# Static correlation energy of dissociating H₂

## 1. Premises and conventions

Hartree atomic units are used: lengths in bohr, energies in hartree. Two protons A and B are fixed a distance $R$ apart, and $r_a$, $r_b$ are the distances of an electron from them. The nonrelativistic electronic Hamiltonian is

$$\hat H=h(1)+h(2)+\hat V_{ee},\qquad h=t-\frac1{r_a}-\frac1{r_b},\qquad t=-\tfrac12\nabla^2,\qquad \hat V_{ee}=\frac1{r_{12}} .$$

Total energies also contain the nuclear repulsion $1/R$.

1. **Basis.** Each atom carries one 1s function, $a=e^{-r_a}/\sqrt\pi$ and $b=e^{-r_b}/\sqrt\pi$, with exponent 1 at every $R$. All operators are projected on the two-electron space built from these functions.
2. **State.** $\Psi$ is the lowest spin singlet that is even under inversion through the bond midpoint. The spin factor is left unwritten.
3. **Reference.** A correlation quantity (subscript $c$) is an expectation value in $\Psi$ minus that in the closed-shell determinant of the bonding orbital.
4. **Range.** $R$ is large enough that the gap $2D$ defined in Section 3 is positive. Section 4 shows that this holds as $R\to\infty$.

The Coulomb energy of two real distributions is written

$$(\rho|\rho')=\iint\frac{\rho(\mathbf r)\,\rho'(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

## 2. Atomic integrals

Use the spheroidal coordinates $\xi=(r_a+r_b)/R\ge1$ and $\eta=(r_a-r_b)/R\in[-1,1]$. For axially symmetric integrands $d^3r=\tfrac{\pi}{4}R^3(\xi^2-\eta^2)\,d\xi\,d\eta$. Since $ab=e^{-R\xi}/\pi$,

$$S=\langle a|b\rangle=\frac{R^3}{4}\int_1^\infty\!\left(2\xi^2-\tfrac23\right)e^{-R\xi}d\xi=e^{-R}\left(1+R+\frac{R^2}{3}\right),$$

$$k=\langle a|r_a^{-1}|b\rangle=\langle a|r_b^{-1}|b\rangle=R^2\int_1^\infty\xi\,e^{-R\xi}d\xi=e^{-R}(1+R).$$

By the shell theorem the spherical distribution $a^2$ has the potential

$$\phi_a=\frac4{r_a}\int_0^{r_a}s^2e^{-2s}ds+4\int_{r_a}^\infty s\,e^{-2s}ds=\frac1{r_a}-\left(1+\frac1{r_a}\right)e^{-2r_a}.$$

Its value at B is

$$j=\langle a|r_b^{-1}|a\rangle=\frac1R-\left(1+\frac1R\right)e^{-2R}.$$

Next integrate $\phi_a$ against $a^2$, $b^2$ and $ab$. The volume element cancels the factor $1/r_a$, which leaves polynomials times exponentials:

$$U=(a^2|a^2)=\frac58,$$

$$C=(a^2|b^2)=\frac1R-e^{-2R}\left(\frac1R+\frac{11}{8}+\frac{3R}{4}+\frac{R^2}{6}\right),$$

$$L=(a^2|ab)=e^{-R}\left(R+\frac18+\frac5{16R}\right)-e^{-3R}\left(\frac18+\frac5{16R}\right).$$

The remaining integral $X=(ab|ab)$ is given by Sugiura's formula,

$$X=\frac{e^{-2R}}5\left(\frac{25}8-\frac{23R}4-3R^2-\frac{R^3}3\right)+\frac6{5R}\Big[(\gamma+\ln R)S^2+\operatorname{Ei}(-4R)\bar S^2-2\operatorname{Ei}(-2R)S\bar S\Big].$$

Here $\bar S=e^{R}(1-R+R^2/3)$, $\gamma$ is Euler's constant and $\mathrm{Ei}$ is the exponential integral. Because $\mathrm{Ei}(-x)\sim-e^{-x}/x$ at large $x$, $X=O(R^3e^{-2R}\ln R)$.

The hydrogen equation $t\,b=(1/r_b-\tfrac12)\,b$, its partner for $a$, and $\langle a|r_a^{-1}|a\rangle=1$ give the one-electron elements:

$$t_{aa}=\tfrac12,\qquad t_{ab}=k-\tfrac12S,\qquad h_{aa}=-\tfrac12-j,\qquad h_{ab}=-\tfrac12S-k. \tag{1}$$

## 3. The two-level problem

The orthonormal orbitals $\sigma_g$ (even, bonding) and $\sigma_u$ (odd) are

$$g=\frac{a+b}{\sqrt{2(1+S)}},\qquad u=\frac{a-b}{\sqrt{2(1-S)}} .$$

An inversion-symmetric one-electron operator $o$ has $o_{gu}=0$ and

$$o_{gg}=\frac{o_{aa}+o_{ab}}{1+S},\qquad o_{uu}=\frac{o_{aa}-o_{ab}}{1-S},\qquad o_{uu}-o_{gg}=\frac{2(S\,o_{aa}-o_{ab})}{1-S^2}. \tag{2}$$

A singlet has a symmetric spatial factor, and there are three of these: $\Phi_g=g(1)g(2)$, $\Phi_u=u(1)u(2)$ and $[g(1)u(2)+u(1)g(2)]/\sqrt2$. The third is odd under inversion, so $\Psi$ is a combination of the first two.

Put $J_{pq}=(p^2|q^2)$ for $p,q\in\{g,u\}$. The diagonal elements of $\hat H$ are

$$E_g=2h_{gg}+J_{gg},\qquad E_u=2h_{uu}+J_{uu}.$$

Each one-electron term between $\Phi_g$ and $\Phi_u$ contains the factor $\langle g|u\rangle=0$. The coupling is therefore the exchange integral $K=(gu|gu)$. It is positive, being the Coulomb self-energy of a nonzero distribution. With the double-excitation gap $2D=E_u-E_g$,

$$\mathbf H=E_g\mathbf 1+\begin{pmatrix}0&K\\K&2D\end{pmatrix},\qquad D=h_{uu}-h_{gg}+\tfrac12(J_{uu}-J_{gg}). \tag{3}$$

Write $\Psi=\cos\theta\,\Phi_g-\sin\theta\,\Phi_u$. Then

$$\langle\hat H\rangle-E_g=2D\sin^2\theta-K\sin2\theta=D-(D\cos2\theta+K\sin2\theta).$$

By the Cauchy–Schwarz inequality the bracket is at most $\Omega=\sqrt{D^2+K^2}$. It takes this value at

$$\cos2\theta=\frac D\Omega,\qquad \sin2\theta=\frac K\Omega,\qquad w\equiv\sin^2\theta=\frac12\left(1-\frac D\Omega\right). \tag{4}$$

The weight $w$ of the double excitation is below $\tfrac12$ for $D>0$. The minimum is the correlation energy:

$$\boxed{E_c=D-\sqrt{D^2+K^2}} \tag{5}$$

Define the **static correlation energy** as the value of (5) for degenerate configurations, $D=0$. It equals $-K$, which is of first order in the coupling.

## 4. The dissociation limit

The orbital products are

$$g^2=\frac{a^2+b^2+2ab}{2(1+S)},\qquad u^2=\frac{a^2+b^2-2ab}{2(1-S)},\qquad gu=\frac{a^2-b^2}{2\sqrt{1-S^2}} .$$

Expanding the Coulomb energies, with the symmetry $a\leftrightarrow b$, gives

$$J_{gg}=\frac{U+C+4L+2X}{2(1+S)^2},\qquad J_{uu}=\frac{U+C-4L+2X}{2(1-S)^2},\qquad K=\frac{U-C}{2(1-S^2)}. \tag{6}$$

Insert (1), (2) and (6) in (3):

$$D=\frac{2(k-Sj)}{1-S^2}+\frac{S(U+C+2X)-2L(1+S^2)}{(1-S^2)^2}. \tag{7}$$

The first term is $h_{uu}-h_{gg}$ and the second is $\tfrac12(J_{uu}-J_{gg})$.

As $R\to\infty$, $S=O(R^2e^{-R})$, while $j$ and $C$ equal $1/R$ up to terms containing $e^{-2R}$. Hence

$$K=\frac5{16}-\frac1{2R}+O(R^4e^{-2R}). \tag{8}$$

The terms of (7) with a single factor $e^{-R}$ come from $2k-S/R+\tfrac58S-2L$. Collecting powers of $R$,

$$D=e^{-R}\left(\frac{5R^2}{24}+\frac{7R}{24}+\frac{11}8-\frac{13}{8R}\right)+O(R^6e^{-3R}). \tag{9}$$

So $D$ tends to zero from above, while $K$ stays finite.

Squaring shows that $K\le\Omega\le K+\tfrac12D^2/K$. With (5),

$$-K+D-\frac12\frac{D^2}{K}\le E_c\le-K+D .$$

The correlation energy thus approaches its static value, and by (8) and (9)

$$\boxed{E_c=-\frac5{16}+\frac1{2R}+O(R^2e^{-R})} \tag{10}$$

**Total energy.** Up to $O(R^2e^{-R})$, equations (1), (2) and (6) give $2h_{gg}=-1-2/R$ and $J_{gg}=\tfrac5{16}+\tfrac1{2R}$. Therefore

$$E_g+\frac1R=-1+\frac5{16}-\frac1{2R}+O(R^2e^{-R}).$$

Adding (10) cancels both the constant $\tfrac5{16}$ and the Coulomb tail. The correlated total energy tends to $-1$, that of two hydrogen atoms.

**Wave function.** By (4), $\theta\to\pi/4$ and $w\to\tfrac12$. With $S\to0$,

$$\Psi\to\frac{\Phi_g-\Phi_u}{\sqrt2}\to\frac{a(1)b(2)+b(1)a(2)}{\sqrt2}.$$

This state has one electron on each atom and the repulsion $C$. In the same limit $\Phi_g$ has half its weight on the ionic products $a(1)a(2)$ and $b(1)b(2)$, so its repulsion is $\tfrac12(U+C)$. The difference, $-\tfrac12(U-C)$, reproduces the leading terms of (10).

## 5. Kinetic and potential parts

One-electron operators do not couple $\Phi_g$ to $\Phi_u$. The correlation part of $o(1)+o(2)$ is therefore $2w(o_{uu}-o_{gg})$. For the kinetic energy use (1), (2) and $S-k=R^2e^{-R}/3$:

$$T_c=\frac{4w(S-k)}{1-S^2}=\frac{4w\,R^2e^{-R}}{3(1-S^2)}\sim\frac23R^2e^{-R}\to0. \tag{11}$$

The nuclear attraction $h-t$ contributes $V_c$, and the electron repulsion contributes $U_c$. The latter includes the cross term $-K\sin2\theta$:

$$V_c=\frac{4w\,[2k-S(1+j)]}{1-S^2},\qquad U_c=w(J_{uu}-J_{gg})-\frac{K^2}{\Omega}. \tag{12}$$

The three parts add up to (5):

$$T_c+V_c+U_c=2wD-\frac{K^2}\Omega=D-\frac{D^2+K^2}{\Omega}=E_c .$$

Both $T_c$ and $V_c$ are $O(R^2e^{-R})$. The limit $-\tfrac5{16}$ is thus carried by $U_c$.

The same rule gives the density, $n=2(1-w)g^2+2wu^2$. With $n_0=2g^2$ for the reference,

$$n-n_0=2w\,\frac{S(a^2+b^2)-2ab}{1-S^2}.$$

The functions $S(a^2+b^2)$ and $2ab$ are positive, and each integrates to $2S$. For any $w\le\tfrac12$ the triangle inequality gives

$$\int|n-n_0|\,d^3r\le\frac{4S}{1-S^2}\to0. \tag{13}$$

## 6. The adiabatic connection

An adiabatic connection scales the repulsion by $\lambda\in[0,1]$ and adds a local potential to maintain the density. In this basis the density determines $w$, so holding it fixed point by point would freeze $w$. The path is therefore defined by a chosen even potential, with the density held within the bound (13). Take

$$\hat H_\lambda=h(1)+h(2)+\lambda\hat V_{ee}+(1-\lambda)\hat v,\qquad \hat v=v(1)+v(2),$$

$$v(\mathbf r)=\frac12\int\frac{g^2(\mathbf r')+u^2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .$$

This $v$ is half the Hartree potential of the density at $w=\tfrac12$, and $\hat H_1=\hat H$. Its elements are $v_{gg}=\tfrac12(J_{gg}+J_{gu})$ and $v_{uu}=\tfrac12(J_{uu}+J_{gu})$. The gap between the two configurations is then

$$2(h_{uu}-h_{gg})+\lambda(J_{uu}-J_{gg})+(1-\lambda)(J_{uu}-J_{gg})=2D$$

at every $\lambda$, and their coupling is $\lambda K$.

At $\lambda=0$ the electrons are independent, with orbital energies $\varepsilon_p=h_{pp}+v_{pp}$ and $\varepsilon_u-\varepsilon_g=D$. Since $D>0$, the lowest state is $\Phi_g$. It serves as the Kohn–Sham determinant of the model.

Section 3 now applies with $K$ replaced by $\lambda K$. The weight $w_\lambda$ is at most $\tfrac12$, so the density $n_\lambda$ obeys (13) along the whole path. The lower eigenvalue $E_\lambda$ satisfies

$$E_c(\lambda)\equiv E_\lambda-\langle\Phi_g|\hat H_\lambda|\Phi_g\rangle=D-\sqrt{D^2+(\lambda K)^2}. \tag{14}$$

Define the integrand $W_c=dE_c(\lambda)/d\lambda$. The basis does not depend on $\lambda$, so the Hellmann–Feynman theorem gives

$$W_c(\lambda)=\langle\hat V_{ee}\rangle_\lambda-\langle\hat V_{ee}\rangle_0-\int v\,(n_\lambda-n_0)\,d^3r .$$

The last integral equals $w_\lambda(J_{uu}-J_{gg})$, which is $O(R^2e^{-R})$. Differentiating (14),

$$W_c(\lambda)=-\frac{K\lambda}{\sqrt{\lambda^2+\lambda_0^2}},\qquad \lambda_0=\frac DK,\qquad \int_0^1W_c\,d\lambda=E_c. \tag{15}$$

The integrand starts at zero and reaches $-K/\sqrt2$ at $\lambda=\lambda_0$. By (8) and (9) this width shrinks as $\lambda_0\sim\tfrac23R^2e^{-R}$. Hence

$$\lim_{R\to\infty}W_c(\lambda)=\begin{cases}0,&\lambda=0,\\[2pt]-\tfrac5{16},&0<\lambda\le1.\end{cases} \tag{16}$$

The adiabatic connection becomes a step at $\lambda=0$, and the limits $\lambda\to0^+$ and $R\to\infty$ do not commute.

The fall of $W_c$ from zero toward $-K$ moves to ever weaker coupling as the bond is stretched. The curves show (15) on a logarithmic $\lambda$ axis for fixed bond lengths up to $R$ = 10 bohr, and each falls around its own $\lambda_0=D/K$. At the largest distance $\lambda_0$ is only 0.00432, and beyond the step the integrand levels off at -0.2625 hartree, still above the limit $-\tfrac5{16}$ by about $1/(2R)$.

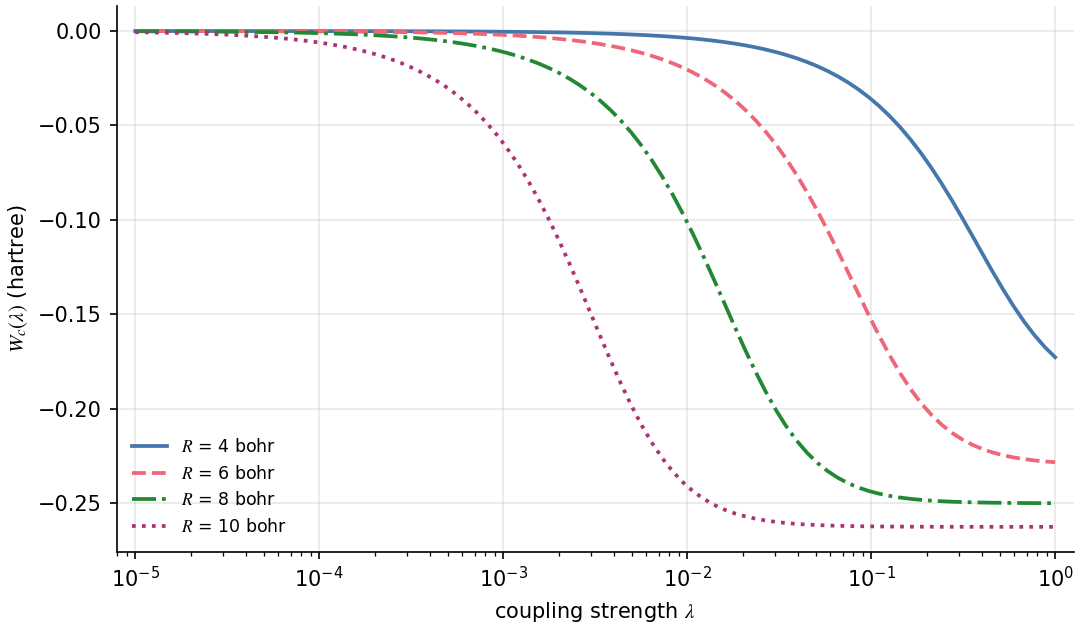

The area between the curve and its end value is

$$E_c-W_c(1)=2wD=T_c+V_c+\int v\,(n_1-n_0)\,d^3r .$$

It consists of $T_c$ and two terms linear in the density change. It is smaller than $D$ and vanishes on dissociation.

## 7. The second-order energy

Write (14) as $D\big[1-\sqrt{1+(\lambda/\lambda_0)^2}\,\big]$ and expand by the binomial series:

$$E_c(\lambda)=-\frac{K^2}{2D}\lambda^2+\frac{K^4}{8D^3}\lambda^4-\dots \tag{17}$$

The first coefficient is the Rayleigh–Schrödinger second-order energy for the perturbation $\hat V_{ee}-\hat v$. The odd single excitation does not couple to $\Phi_g$, so the sum over states has one term:

$$E^{(2)}=-\frac{|\langle\Phi_u|\hat V_{ee}-\hat v|\Phi_g\rangle|^2}{2(\varepsilon_u-\varepsilon_g)}=-\frac{K^2}{2D}=\frac12W_c'(0).$$

It is the integral over $[0,1]$ of the tangent to $W_c$ at the origin. That tangent becomes vertical as the step forms. From (8) and (9),

$$E^{(2)}\sim-\frac{15}{64}\,\frac{e^{R}}{R^2}\to-\infty, \tag{18}$$

although $E_c$ stays finite.

The square root in (14) has branch points at $\lambda=\pm i\lambda_0$, so the radius of convergence of (17) is $\lambda_0$. The series diverges at the physical coupling $\lambda=1$ whenever $D<K$.

## 8. Numerical illustration

Take $R$ = 10 bohr. The overlap is $S$ = 0.002013. The atomic integrals and equations (6) and (7) give:

| Quantity | Value (hartree) |
|---|---|
| $j$ | 0.099999998 |
| $k$ | 4.994 × 10⁻⁴ |
| $C$ | 0.099999947 |
| $L$ | 4.611 × 10⁻⁴ |
| $X$ | 1.138 × 10⁻⁶ |
| $K$ | 0.262501 |
| $D$ | 0.001133 |

Equation (5) gives $E_c$ = -0.26137 hartree, or −7.112 eV. The asymptote $-\tfrac5{16}+\tfrac1{2R}$ is -0.26250 hartree. The difference, 0.00113 hartree, agrees with $D$ to within one percent. Correlation lowers the total energy from -0.73863 to -1.00000 hartree.

The weight of the double excitation is $w$ = 0.4978. Equations (11) and (12) give $T_c$ = 0.00301, $V_c$ = -0.00242 and $U_c$ = -0.26196 hartree. The bound (13) on the integrated density change is 0.00805 electrons.

The step has the width $\lambda_0$ = 0.00432, and (15) gives:

| $\lambda$ | $W_c(\lambda)$ (hartree) |
|---|---|
| 0 | 0 |
| 0.001 | -0.0592 |
| 0.01 | -0.2410 |
| 0.1 | -0.2623 |
| 1 | -0.2625 |

The second-order energy is $E^{(2)}$ = −30.4 hartree, which is 116 times $E_c$. Since $\lambda_0<1$, the perturbation series (17) diverges at $\lambda=1$ for this bond length.